# Inverse Compton scattering: the edge and the Thomson-regime energy loss

## Setting and results to be derived

A free electron of mass $m$ and speed $\beta$ moves along the $z$ axis through a photon gas. Its Lorentz factor is $\gamma$, its energy $E=\gamma m$ and its momentum $p=\gamma\beta m$. We set $\hbar=c=1$, take the metric $(+,-,-,-)$ and use Heaviside–Lorentz units, in which $e^2=4\pi\alpha$.

A photon has laboratory energy $\omega$ before a collision and $\omega'$ after it. The cosine of the angle between its initial direction and the $z$ axis is $\mu$, so $\mu=-1$ means head-on. The gas is unpolarised and isotropic in the laboratory, with number density $n$, energy density $U$ and mean photon energy $\bar\omega=U/n$. Define the Doppler factor $D$ and the Thomson cross section $\sigma_T$ by

$$D=\gamma(1+\beta)=\frac{E+p}{m}=\frac{m}{E-p},\qquad \sigma_T=\frac{8\pi\alpha^2}{3m^2}.$$

The first result is the **edge**, the largest scattered energy for given $\omega$. Under the condition

$$d\equiv E-p+2\omega\le m, \tag{1}$$

which implies $p>\omega$, it is

$$\omega'_{\max}=\frac{\omega(E+p)}{E-p+2\omega}=\frac{D^2\omega}{1+2D\omega/m}\;\simeq\;\frac{4\gamma^2\omega}{1+4\gamma\omega/m}. \tag{2}$$

The last form holds for $\gamma\gg1$, where $D\simeq2\gamma$.

The other results belong to the **Thomson regime**, the leading order in $\omega/m$ at fixed $\gamma$, which requires $\gamma\omega\ll m$. With $c$ restored, the net power lost by the electron and the scattered energy averaged over collisions are

$$P=\tfrac43\,\sigma_Tc\,\beta^2\gamma^2U,\qquad \langle\omega'\rangle=\left(1+\tfrac43\beta^2\gamma^2\right)\bar\omega\;\simeq\;\tfrac43\gamma^2\bar\omega, \tag{3}$$

where the last form again needs $\gamma\gg1$.

## Route A: follow one photon through the rest frame

### A1. Boost, scatter, boost back

A star marks quantities in the rest frame of the incoming electron. There the photon arrives along the unit vector $\hat{\mathbf k}_*$ and leaves along $\hat{\mathbf k}'_*$, with $z$ components $\mu_*$ and $\mu'_*$. The Lorentz transformation gives

$$\omega_*=\gamma\omega(1-\beta\mu),\qquad \omega=\gamma\omega_*(1+\beta\mu_*),\qquad \omega'=\gamma\omega'_*(1+\beta\mu'_*). \tag{4}$$

With $C=\hat{\mathbf k}_*\cdot\hat{\mathbf k}'_*$ and $\epsilon=\omega_*/m$, Compton's formula for an electron at rest reads

$$\rho\equiv\frac{\omega'_*}{\omega_*}=\frac{1}{1+\epsilon(1-C)}. \tag{5}$$

> **Predict.** A photon arrives head-on and is scattered straight back. By what factor does each of the three steps multiply its energy?

The first boost has $\mu=-1$ and supplies $D$. The scattering has $C=-1$ and $\epsilon=D\omega/m$, so it supplies $1/(1+2D\omega/m)$. The second boost has $\mu'_*=1$ and supplies another $D$. The product is the energy in (2): the numerator comes from two Doppler shifts and the denominator from recoil.

### A2. Show that no other geometry does better

> **Predict.** An oblique collision has smaller Doppler factors, but also less recoil. Can it exceed the head-on value?

For general directions, (4) and (5) combine to

$$\omega'=\frac{E+p\mu'_*}{(E+p\mu_*)/\omega+1-C}.$$

Call the head-on backscattering energy $W$. Clearing the denominator turns the claim $\omega'\le W$ into

$$\left(p\,\hat{\mathbf z}+W\hat{\mathbf k}_*\right)\cdot\hat{\mathbf k}'_*\;\le\;\frac{W(E+p\mu_*)}{\omega}+W-E.$$

Over all outgoing directions, the left side is at most $\sqrt{p^2+W^2+2pW\mu_*}$, a concave function of $\mu_*$. The right side is linear in $\mu_*$. Inserting the value of $W$ gives

$$p-W-\omega=\frac{m^2-d^2}{2d},$$

so condition (1) means $p-W\ge\omega$. At $\mu_*=-1$ the square root and the right side therefore both equal $p-W$, and their slopes are $pW/(p-W)$ and $pW/\omega$. The first slope does not exceed the second, and a concave function lies below its tangent. The inequality thus holds for every $\mu_*$, and $W$ is the edge.

### A3. Weight the outgoing directions

The two tree diagrams, with the photon absorbed before or after the emission, give the Klein–Nishina cross section. For unpolarised particles, integrated over azimuth, it is

$$d\sigma=\tfrac38\sigma_T\,\rho^2\left(\rho+\frac1\rho-1+C^2\right)dC. \tag{6}$$

Since (6) comes from a distribution uniform in azimuth about $\hat{\mathbf k}_*$, the azimuthal average of $\mu'_*$ is $\mu_*C$. At fixed $C$ the mean laboratory energy is then

$$\omega'=\gamma\omega_*\,\rho\,(1+\beta\mu_*C). \tag{7}$$

By (4), $\epsilon\le2\gamma\omega/m$. In the Thomson regime we may therefore set $\rho=1$, which leaves $d\sigma=\tfrac38\sigma_T(1+C^2)\,dC$, with integral $\sigma_T$.

> **Predict.** What does the term in $C$ in (7) contribute to the mean scattered energy?

It contributes nothing, because $1+C^2$ is even in $C$. Photons that arrive with cosine $\mu$ leave with mean energy

$$\gamma\omega_*=\gamma^2\omega(1-\beta\mu).$$

### A4. Weight the incoming directions

> **Predict.** The gas is isotropic. Are the photons that collide isotropic too?

They are not. Take first a gas with a single photon energy $\omega$, in which the photons in $d\mu$ have density $n\,d\mu/2$. Their number current is parallel to their four-momentum, so their density transforms like their energy and is multiplied by $\gamma(1-\beta\mu)$ in the rest frame. Time dilation divides the rest-frame collision rate by $\gamma$. The laboratory rate is

$$d\Gamma=n\sigma_T(1-\beta\mu)\,\frac{d\mu}{2}, \tag{8}$$

which favours head-on collisions. The averages of $1-\beta\mu$ and of its square over the sphere are $1$ and $1+\beta^2/3$. Hence $\Gamma=n\sigma_T$, and the scattered photons carry away the power

$$P_{\rm out}=n\sigma_T\gamma^2\omega\int_{-1}^{1}(1-\beta\mu)^2\,\frac{d\mu}{2}=\sigma_TU\gamma^2\left(1+\frac{\beta^2}{3}\right).$$

> **Predict.** This does not vanish at $\beta=0$. What must be subtracted to obtain the electron's loss?

The colliding photons brought in the power $\Gamma\omega=\sigma_TU$. Using $\gamma^2-1=\beta^2\gamma^2$,

$$P=\sigma_TU\left[\gamma^2\left(1+\frac{\beta^2}{3}\right)-1\right]=\tfrac43\sigma_T\beta^2\gamma^2U.$$

The rate is linear in $n$ and the powers are linear in $U$, so the same expressions hold for a spectrum of energies. The mean scattered energy is $P_{\rm out}/\Gamma=(1+\tfrac43\beta^2\gamma^2)\bar\omega$, which completes (3).

## Route B: conservation laws and fields in the laboratory

This route starts afresh, with neither a change of frame nor a differential cross section.

### B1. The edge from the mass shell

Let $u=\gamma(1,\mathbf v)$ be the electron's four-velocity, and let $k$ and $k'$ be the photon four-momenta. The total four-momentum $Q=mu+k$ has time component $Q_0=E+\omega$ and a spatial part of length $q$.

> **Predict.** Which equation removes the final electron's direction and energy from the problem in one step?

Its mass-shell condition $(Q-k')^2=m^2$ does so. With $k'^2=0$, and with $\chi$ the angle between the outgoing photon and the total momentum, it gives

$$\omega'=\frac{Q_0^2-q^2-m^2}{2(Q_0-q\cos\chi)}.$$

The numerator equals $2m\,u\cdot k$ and is positive, so $\omega'$ is largest at $\chi=0$. Call that value $F(q)$:

$$F(q)=\frac{Q_0+q}{2}-\frac{m^2}{2(Q_0-q)},\qquad \frac{dF}{dq}=\frac12\left[1-\frac{m^2}{(Q_0-q)^2}\right]. \tag{9}$$

> **Predict.** Turning the incident photon changes $q$ but leaves $Q_0$ fixed. Should $q$ be made large or small?

The triangle inequality gives $p-\omega\le q\le p+\omega$, so $Q_0-q\le d$. Under condition (1) the derivative in (9) is nowhere positive, and the smallest $q$ wins. That value, $q=p-\omega$, belongs to a head-on collision, and $\chi=0$ then sends the photon along the electron's original direction. Here $2m\,u\cdot k=2\omega(E+p)$ and $Q_0-q=d$, so

$$\omega'_{\max}=\frac{\omega(E+p)}{E-p+2\omega},$$

which is (2).

### B2. What the electron radiates

Now describe the gas as a sum of classical plane waves with independent random phases. Take the waves to be weak enough that $u$ can be treated as constant while averaging over their oscillations. With a dot for the derivative with respect to proper time, Larmor's formula in covariant form gives the four-momentum radiated per unit proper time:

$$R^\nu=-\frac{e^2}{6\pi}\,(\dot u\cdot\dot u)\,u^\nu.$$

In an electric field $\boldsymbol{\mathcal E}$ and a magnetic field $\mathbf B$, the Lorentz force gives

$$-\dot u\cdot\dot u=\frac{e^2\gamma^2}{m^2}\left[(\boldsymbol{\mathcal E}+\mathbf v\times\mathbf B)^2-(\mathbf v\cdot\boldsymbol{\mathcal E})^2\right].$$

> **Predict.** A plane wave along $\hat{\mathbf k}$ has $\mathbf B=\hat{\mathbf k}\times\boldsymbol{\mathcal E}$. Does the bracket depend on its polarisation?

Expanding the double cross product gives

$$\boldsymbol{\mathcal E}+\mathbf v\times\mathbf B=(1-\hat{\mathbf k}\cdot\mathbf v)\,\boldsymbol{\mathcal E}+(\mathbf v\cdot\boldsymbol{\mathcal E})\,\hat{\mathbf k}.$$

The two terms are perpendicular, so the bracket is $\mathcal E^2(1-\hat{\mathbf k}\cdot\mathbf v)^2$, whatever the polarisation.

Label the waves by $j$. Wave $j$ has energy density $U_j$, equal to the time average of its $\mathcal E^2$, and null direction $\ell_j=(1,\hat{\mathbf k}_j)$. Cross terms between different waves vanish in the average over phases. Since $u\cdot\ell_j=\gamma(1-\hat{\mathbf k}_j\cdot\mathbf v)$, each wave contributes

$$R_j^\nu=\frac{e^4}{6\pi m^2}\,U_j\,(u\cdot\ell_j)^2\,u^\nu. \tag{10}$$

With $e^2=4\pi\alpha$ the prefactor equals $\sigma_T$.

### B3. What the waves supply

> **Predict.** The four-force $f$ on a particle of fixed mass obeys $u\cdot f=0$. Can $-R_j$ be the whole mean force due to wave $j$?

It cannot, because $R_j$ is parallel to $u$ and $u\cdot u=1$. The wave must supply four-momentum as well. A plane wave that is attenuated loses energy and momentum in equal amounts, so it supplies $\lambda_j\ell_j$ per unit proper time, for some number $\lambda_j$. Imposing $u\cdot(\lambda_j\ell_j-R_j)=0$ fixes

$$\lambda_j=\sigma_TU_j\,(u\cdot\ell_j). \tag{11}$$

The stress tensor of the gas is $T^{\nu\kappa}=\sum_jU_j\ell_j^\nu\ell_j^\kappa$. Summing over the waves gives the mean four-force

$$f^\nu=\sigma_T\left[T^{\nu\kappa}u_\kappa-\left(T^{\kappa\eta}u_\kappa u_\eta\right)u^\nu\right]. \tag{12}$$

> **Predict.** What form do isotropy and the identity $\ell_j\cdot\ell_j=0$ force on $T^{\nu\kappa}$?

Isotropy makes it diagonal with three equal pressures, and the null directions make it traceless. Thus $T^{\nu\kappa}=\mathrm{diag}(U,U/3,U/3,U/3)$, from which

$$T^{0\kappa}u_\kappa=\gamma U,\qquad T^{\kappa\eta}u_\kappa u_\eta=\gamma^2U\left(1+\frac{\beta^2}{3}\right).$$

The energy lost per unit laboratory time is $-f^0/\gamma$:

$$P=\sigma_TU\left[\gamma^2\left(1+\frac{\beta^2}{3}\right)-1\right]=\tfrac43\sigma_T\beta^2\gamma^2U.$$

### B4. Count the quanta

Let wave $j$ consist of quanta of energy $\omega_j$, with density $n_j=U_j/\omega_j$. By (11) it loses $\lambda_j/\omega_j=\sigma_Tn_j\,u\cdot\ell_j$ quanta per unit proper time. The total number current $\sum_jn_j\ell_j$ of an isotropic gas is $(n,\mathbf 0)$. The gas therefore loses $\gamma n\sigma_T$ quanta per unit proper time, or $n\sigma_T$ per unit laboratory time.

Let each removed quantum reappear as one scattered photon. The radiated power, from (10), is $\sum_jR_j^0/\gamma=\sigma_TU\gamma^2(1+\beta^2/3)$. Dividing it by $n\sigma_T$ gives $\langle\omega'\rangle=(1+\tfrac43\beta^2\gamma^2)\bar\omega$, and (3) is recovered in full.

## What each route assumes

Both routes take a free electron, one outgoing photon for each incoming one, and, for (3), a gas that is isotropic in the laboratory. Their further premises differ.

| Ingredient | Route A | Route B |
|---|---|---|
| Edge | Doppler shifts, Compton's formula, condition (1) | Four-momentum conservation, mass shell, condition (1) |
| Dynamics | Tree-level cross section (6) | Lorentz force and Larmor's formula |
| Photon gas | Independent unpolarised photons, final states treated as empty | Random-phase waves of any polarisation, with $e\mathcal E/(m\omega)\ll1$ |
| Collision rate | Flux factor in (8) | $u\cdot f=0$ and energy $\omega_j$ per quantum |
| Recoil in (3) | Dropped by setting $\rho=1$ | Absent from the classical radiation law |

Neither derivation of the edge used $\gamma\omega\ll m$, so (2) holds for any value of $4\gamma\omega/m$ compatible with (1). If instead $d>m$ with $p>\omega$, the derivative in (9) vanishes inside the allowed range, at $Q_0-q=m$. The maximum is then $Q_0-m$, reached in an oblique collision that leaves the electron at rest.

> **Predict.** Which route contains the first recoil correction to $P$, and what is its sign?

Route A contains it, through $\rho$. To first order in $\epsilon$, equations (5) and (6) give $\rho=1-\epsilon(1-C)$ and $d\sigma=\tfrac38\sigma_T(1+C^2)[1-2\epsilon(1-C)]\,dC$, so

$$\int d\sigma=\sigma_T(1-2\epsilon),\qquad \int\rho\,d\sigma=\sigma_T(1-3\epsilon),\qquad \int\rho\,C\,d\sigma=\tfrac65\sigma_T\epsilon.$$

Insert these into (7), and use $\gamma\beta\mu_*\omega_*=\omega-\gamma\omega_*$ from (4):

$$\int(\omega'-\omega)\,d\sigma=\sigma_T\left[\gamma\omega_*-\omega-\frac{\epsilon}{5}\,(21\gamma\omega_*-16\omega)\right].$$

Now integrate with the weight $n(1-\beta\mu)\,d\mu/2$. The average of $(1-\beta\mu)^3$ is $1+\beta^2$, so the term to be added to $P$ is

$$\Delta P=-\sigma_TU\,\frac{\gamma\omega}{5m}\left[21\gamma^2(1+\beta^2)-16\left(1+\frac{\beta^2}{3}\right)\right]. \tag{13}$$

For a spectrum, $\omega$ is replaced by $\overline{\omega^2}/\bar\omega$, where the bar averages over photon number. The correction is negative, and its limits are

$$\frac{\Delta P}{P}\simeq-\frac{63}{10}\,\frac{\gamma\omega}{m}\quad(\gamma\gg1),\qquad \frac{\Delta P}{P}\simeq-\frac{3\omega}{4m\beta^2}\quad(\beta\ll1).$$

For a fast electron, $\gamma\omega\ll m$ makes this term small. For a slow electron, the net loss in (3) needs $\omega\ll\beta^2m$ as well.

## A 45 GeV beam in a pipe at 300 K

Take electrons of energy 45 GeV, for which $\gamma$ is 8.81 × 10⁴. Model the radiation in the pipe as an isotropic free-space Planck gas at $T$ = 300 K, with

$$dn=\frac{\omega^2\,d\omega}{\pi^2\left(e^{\omega/k_BT}-1\right)}.$$

In terms of the Riemann zeta function, its moments are

$$n=\frac{2\zeta(3)}{\pi^2}(k_BT)^3,\qquad U=\frac{\pi^2}{15}(k_BT)^4,\qquad \frac{\overline{\omega^2}}{\bar\omega}=\frac{4\zeta(5)}{\zeta(4)}\,k_BT.$$

The density is 5.48 × 10¹⁴ photons per cubic metre, and the energy density is 6.13 × 10⁻⁶ J/m³. The weak-field parameter of Route B, evaluated as $e\sqrt U/(m\bar\omega)$, is 4.6 × 10⁻⁹.

Each photon energy in the spectrum has its own edge. Condition (1) holds for all three rows below, with $d/m$ no larger than 6.7 × 10⁻⁶.

| Incident photon | $\omega$ (meV) | $4\gamma\omega/m$ | $4\gamma^2\omega$ (GeV) | Edge (2) (GeV) |
|---|---|---|---|---|
| $k_BT$ | 25.9 | 0.0178 | 0.802 | 0.788 |
| $\bar\omega$ | 69.8 | 0.0481 | 2.17 | 2.07 |
| $10\,k_BT$ | 259 | 0.178 | 8.02 | 6.81 |

> **Predict.** In the Thomson regime, what fraction of the recoil-free edge $4\gamma^2\bar\omega$ does the average collision deliver?

By (3) it delivers one third, which is 722 MeV, or 1.60 percent of the beam energy. The collision rate per electron is $\Gamma=n\sigma_Tc$, or 1.09 × 10⁻⁵ per second, so the mean waiting time is 9.15 × 10⁴ s. The Thomson-regime loss, an average over these separate collisions, is $P$ = 1.26 × 10⁻¹⁵ W, or 7890 eV/s.

The energy $\overline{\omega^2}/\bar\omega$ that enters the recoil term is 99.1 meV, and multiplying it by $\gamma/m$ gives 0.0171. By (13), the first-order recoil term lowers the loss of this beam by 11 percent of the Thomson value.

At what beam energy does recoil stop being a small correction? The plot shows the edge (2) against $E$ for the three photon energies of the table, at $T$ = 300 K, together with the recoil-free value $4\gamma^2\bar\omega$ and the electron's own energy. Each edge grows as $E^2$ while $4\gamma\omega/m\ll1$, is down to half its recoil-free value at $4\gamma\omega/m=1$, which for $\bar\omega$ means $E$ = 935 GeV, and then approaches $E$ from below.

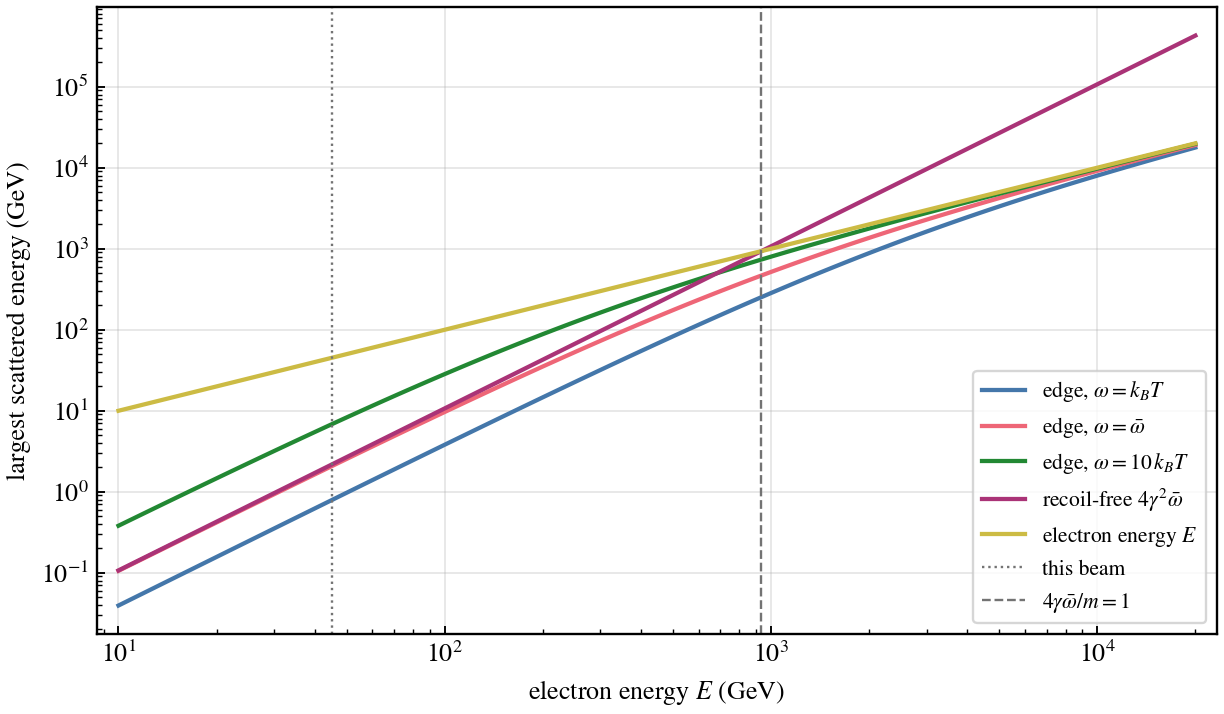

